## Percolation slope and thickness law for gate-oxide breakdown

The breakdown times of nominally equal gate oxides form a distribution. This section derives its shape for an oxide on silicon carbide from a cell model, in which breakdown occurs when defects line up from one electrode to the other. The derivation gives the Weibull slope in terms of oxide thickness, cell size and the exponent of defect generation.

### Premises and conventions

**Geometry.** The oxide has area $A$ and thickness $d$, and it is divided into cubic cells of edge $a$. The edge is the effective size of a defect: one defect makes its whole cell conducting. The cells fill the oxide without remainder, so that

$$
n=\frac{d}{a},\qquad N=\frac{A}{a^2}
$$

are positive integers. There are $N$ columns, each with $n$ cells stacked from the semiconductor to the gate.

**Defect generation.** The oxide field and the temperature are constant. The oxide is free of defects at $t=0$, and defects that have formed persist. The number of defects in a cell at time $t$ is a Poisson variable with mean

$$
u(t)=\left(\frac{t}{\tau}\right)^m,\qquad m>0,
$$

and the numbers in different cells are independent. The time $\tau$ is the time at which the mean is one defect per cell.

**Breakdown.** A column fails when each of its $n$ cells holds at least one defect. Conduction through the side faces of a column is excluded. The oxide breaks down when the first column fails.

The cumulative failure probability $F(t)$ is the probability that breakdown has occurred by time $t$. Because defects persist, a column that has failed stays failed, and $F(t)$ equals the probability that at least one failed column is present at time $t$. The Weibull ordinate is

$$
W=\ln[-\ln(1-F)],
$$

with natural logarithms throughout. The Weibull slope is $\beta=dW/d\ln t$.

### From one cell to the whole oxide

A Poisson variable of mean $u$ vanishes with probability $e^{-u}$. The probability that a cell is conducting is therefore

$$
p=1-e^{-u}.
$$

The $n$ cells of a column are independent, so the column has failed with probability

$$
q=p^n .
$$

The oxide survives if all $N$ columns survive. The columns share no cells and are independent, which gives

$$
1-F=(1-q)^N=\left[1-\left(1-e^{-u}\right)^n\right]^N .
$$

Taking the logarithm, changing the sign and taking the logarithm again gives

$$
W=\ln N+\ln[-\ln(1-q)] .
$$

This expression follows from the premises without approximation. The number of columns enters as an additive constant. A change of area thus shifts the curve $W(\ln t)$ vertically and leaves its shape unchanged.

### The limit of small cell probability

Two replacements turn this expression into a straight line in $\ln t$: $-\ln(1-q)$ is replaced by $q$, and $p$ is replaced by $u$. Each has an error that can be bounded.

**First replacement.** For $0<q<1$,

$$
-\ln(1-q)=\int_0^q\frac{dx}{1-x}.
$$

The integrand lies between $1$ and $1/(1-q)$ on the interval of integration, hence

$$
q\le-\ln(1-q)\le\frac{q}{1-q}.
$$

The logarithm of this chain gives

$$
\ln[-\ln(1-q)]=n\ln p+\varepsilon_2,\qquad 0\le\varepsilon_2\le-\ln(1-q).
$$

**Second replacement.** The inequality $e^{-u}\ge1-u$ gives $p\le u$. For a lower bound, write

$$
p=1-e^{-u}=2e^{-u/2}\sinh\frac{u}{2}.
$$

Since $\sinh x\ge x$ for $x\ge0$, it follows that $p\ge u\,e^{-u/2}$. The two bounds together give

$$
n\ln p=n\ln u-\varepsilon_1,\qquad 0\le\varepsilon_1\le\frac{nu}{2}.
$$

**Result.** With $\ln u=m\ln(t/\tau)$, the Weibull ordinate becomes

$$
W=\ln\frac{A}{a^2}+n\,m\ln\frac{t}{\tau}-\varepsilon_1+\varepsilon_2 .
$$

When $nu\ll1$, the error $\varepsilon_1$ is small. Then $q\le u^n$ is small as well, and so is $\varepsilon_2$. In this limit

$$
\boxed{\;\ln[-\ln(1-F)]=\ln\frac{A}{a^2}+n\,m\ln\frac{t}{\tau},\qquad \beta=n\,m=\frac{m\,d}{a}\;}
$$

Equivalently,

$$
F(t)=1-\exp\left[-\frac{A}{a^2}\left(\frac{t}{\tau}\right)^{md/a}\right].
$$

The factor $n$ in the slope arises because $n$ independent events must coincide in one column. The factor $m$ arises because the probability of each event grows as $t^m$.

### The slope outside the limit

A small error in $W$ does not by itself guarantee a small error in its derivative, so the slope is calculated separately from the full expression. By the chain rule,

$$
\beta(t)=\frac{dW}{d\ln q}\,\frac{d\ln q}{d\ln p}\,\frac{d\ln p}{d\ln u}\,\frac{d\ln u}{d\ln t}.
$$

The four factors are

$$
\frac{dW}{d\ln q}=\frac{q}{(1-q)[-\ln(1-q)]},\qquad
\frac{d\ln q}{d\ln p}=n,
$$

$$
\frac{d\ln p}{d\ln u}=\frac{u\,e^{-u}}{1-e^{-u}}=\frac{u}{e^u-1},\qquad
\frac{d\ln u}{d\ln t}=m .
$$

Their product is the local slope

$$
\beta(t)=n\,m\;\frac{u}{e^u-1}\;\frac{q}{(1-q)[-\ln(1-q)]}.
$$

The bounds on $-\ln(1-q)$ place the last fraction between $1$ and $1/(1-q)$. For the fraction containing $u$, the inequality $e^u-1\ge u$ gives the upper bound $1$. The lower bound follows from

$$
\frac{u}{e^u-1}+\frac u2=\frac u2\coth\frac u2\ge1,
$$

where the last step uses $\tanh x\le x$ for $x\ge0$. Therefore

$$
n\,m\left(1-\frac u2\right)\le\beta(t)\le\frac{n\,m}{1-q}.
$$

The slope approaches $nm$ when $u\ll1$ and $q\ll1$. This condition is weaker than the condition $nu\ll1$ for the ordinate, because the relative error of the slope has no factor $n$.

### Characteristic time and defect density

The characteristic time $t_c$ is defined by $F(t_c)=1-1/e$, which means $W(t_c)=0$. Setting the straight line to zero gives

$$
t_c=\tau N^{-1/\beta}=\tau\left(\frac{a^2}{A}\right)^{a/(md)} .
$$

The mean number of defects per cell at this time is

$$
u_c=\left(\frac{t_c}{\tau}\right)^m=N^{-1/n}=\left(\frac{a^2}{A}\right)^{a/d}.
$$

Division by the cell volume gives the mean defect density at the characteristic time,

$$
\rho_c=\frac{1}{a^3}\left(\frac{a^2}{A}\right)^{a/d}.
$$

For $A>a^2$, the base of the power is smaller than one, and its exponent decreases with $d$. At fixed $a$ and $A$, a thicker oxide therefore reaches a larger defect density before it breaks down.

The same formula limits the thickness to which the straight line applies. Let $\delta<1$ be the largest value accepted for $u_c$. The condition $N^{-1/n}\le\delta$ is equivalent to

$$
d\le d_\delta=\frac{a\ln(A/a^2)}{\ln(1/\delta)} .
$$

This is a condition of self-consistency: it tests the assumption of small $u$ with the value of $u_c$ that the line itself predicts.

The full distribution can also be inverted in closed form. Solving $1-F=(1-p^n)^N$ for $p$, and then $p=1-e^{-u}$ for $u$, gives

$$
p_F=\left[1-(1-F)^{1/N}\right]^{1/n},\qquad
t_F=\tau\left[-\ln(1-p_F)\right]^{1/m}.
$$

This expression supplies a check on times obtained from the straight line.

### Consequences of the thickness law

**Two thicknesses.** Let two oxides have the same $m$ and $a$ but thicknesses $d_1$ and $d_2$. In the straight-line limit their slopes satisfy

$$
\beta_2-\beta_1=\frac{m}{a}(d_2-d_1).
$$

The slopes thus determine the ratio $m/a$. They do not determine $m$ and $a$ separately, because multiplying both by the same factor leaves $\beta$ unchanged.

If the two oxides also have the same $A$ and $\tau$, their extrapolated lines meet at $\ln t=\ln\tau$ and $W=\ln(A/a^2)$. At that point $u=1$, so the intersection belongs to the extrapolated lines and lies outside the limit in which they were derived.

**Area.** For two areas $A_1$ and $A_2$ at the same thickness, the formula for $t_c$ gives

$$
\frac{t_c(A_2)}{t_c(A_1)}=\left(\frac{A_1}{A_2}\right)^{a/(md)} .
$$

The larger area has the shorter characteristic time. The exponent is $1/\beta$, so the dependence on area weakens as the thickness increases.

**Early failures.** Subtracting $W(t_c)=0$ from the line at a chosen failure probability $F$ gives

$$
t_F=t_c\,[-\ln(1-F)]^{1/\beta}.
$$

For $F<1-1/e$ the bracket is smaller than one. A smaller $\beta$ then moves $t_F$ further below $t_c$.

**Spread of the logarithmic time.** Define $z=(t/t_c)^\beta$ for the random breakdown time $t$. The Weibull distribution gives $P(z>y)=e^{-y}$, so $z$ has the probability density $e^{-z}$ for $z>0$. For $s>-1$,

$$
\left\langle e^{s\ln z}\right\rangle=\int_0^\infty z^s e^{-z}\,dz=\Gamma(1+s).
$$

The variance of $\ln z$ is the second derivative of $\ln\Gamma(1+s)$ at $s=0$, which is

$$
\operatorname{Var}(\ln z)=\psi'(1)=\sum_{k=1}^{\infty}\frac1{k^2}=\frac{\pi^2}{6},
$$

where $\psi$ is the digamma function. Since $\ln t=\ln t_c+(\ln z)/\beta$, the standard deviation of $\ln t$ is

$$
\sigma_{\ln t}=\frac{\pi}{\sqrt6\,\beta}=\frac{\pi}{\sqrt6}\,\frac{a}{m\,d}.
$$

At fixed $m$ and $d$, doubling the cell edge doubles this spread.

**Cell size and time scale.** A comparison of times for different cell edges needs one more specification. Suppose the mean defect density follows $\rho(t)=Gt^m$, with $G$ independent of the choice of cell. Then $u=a^3Gt^m$, and comparison with $u=(t/\tau)^m$ gives

$$
\tau=(Ga^3)^{-1/m}.
$$

The time scale therefore changes with $a$ when the density law is fixed. The slope $\beta=md/a$ contains no $\tau$, so slopes can be compared without this specification.

### Numerical illustration: a deposited oxide with a large defect cell

Consider a model of a deposited gate oxide on silicon carbide with $d=$ 40 nm and $A=$ 0.01 cm². The effective cell edge is assumed to be $a=$ 5 nm, the generation exponent is assumed to be $m=$ 0.5, and the time scale at the applied stress is assumed to be $\tau=$ 1 × 10⁹ s. For comparison, a smaller cell with an assumed edge of 2.5 nm is given the same $m$. The results below belong to this model.

**Slope.** The large cell gives $n=$ 8 cells per column and $N=$ 4.00 × 10¹⁰ columns. The thickness law yields

$$
\beta=\frac{m\,d}{a}=4.
$$

The smaller cell gives 16 cells per column and a straight-line slope of 8. Doubling the cell edge halves the slope given by the thickness law.

**Characteristic time.** The straight line predicts $u_c=$ 0.0473 and $t_c=$ 2.24 × 10⁶ s. The closed inversion of the full distribution gives 2.35 × 10⁶ s, which is later by 4.9 percent. The difference has the expected sign: $p\le u$ means that the line overestimates the cell probability and hence places the characteristic time too early.

**Check of the slope.** At the characteristic time of the full distribution, the local slope is 3.90 for the large cell and 7.14 for the smaller one. The relative shortfall from $md/a$ is 2.4 percent and 11 percent, respectively. With the tolerance $\delta=$ 0.1, the thickness limit $d_\delta$ is 53.0 nm for the large cell and 28.0 nm for the smaller one. The oxide thickness lies below the first limit and above the second, so at this tolerance the straight line is self-consistent for the large cell but not for the smaller one.

The plot below shows the thickness law $md/a$ and the local slope of the full distribution at its characteristic time against the oxide thickness, for cell edges of 5 nm and 2.5 nm, with $A=$ 0.01 cm² and $m=$ 0.5 held fixed. The curves join the values at integer $d/a$. The local slope falls increasingly below the thickness law as the oxide becomes thicker, and at equal thickness the shortfall is larger for the smaller cell.

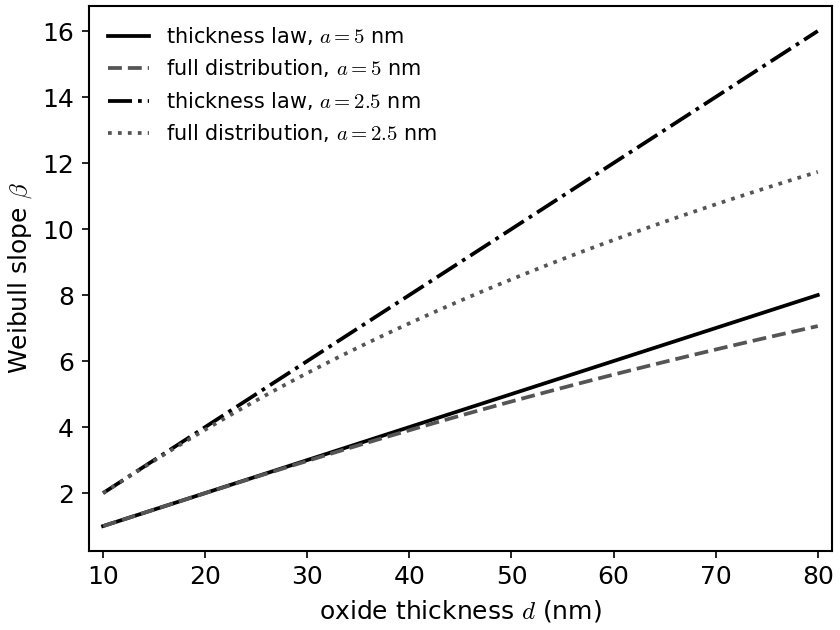

**Early failures.** For $F=$ 0.001, the straight line with the large cell gives $t_F=$ 3.98 × 10⁵ s, which is 0.178 of its characteristic time. The full distribution gives 4.06 × 10⁵ s. The standard deviation of $\ln t$ from the thickness law is 0.321.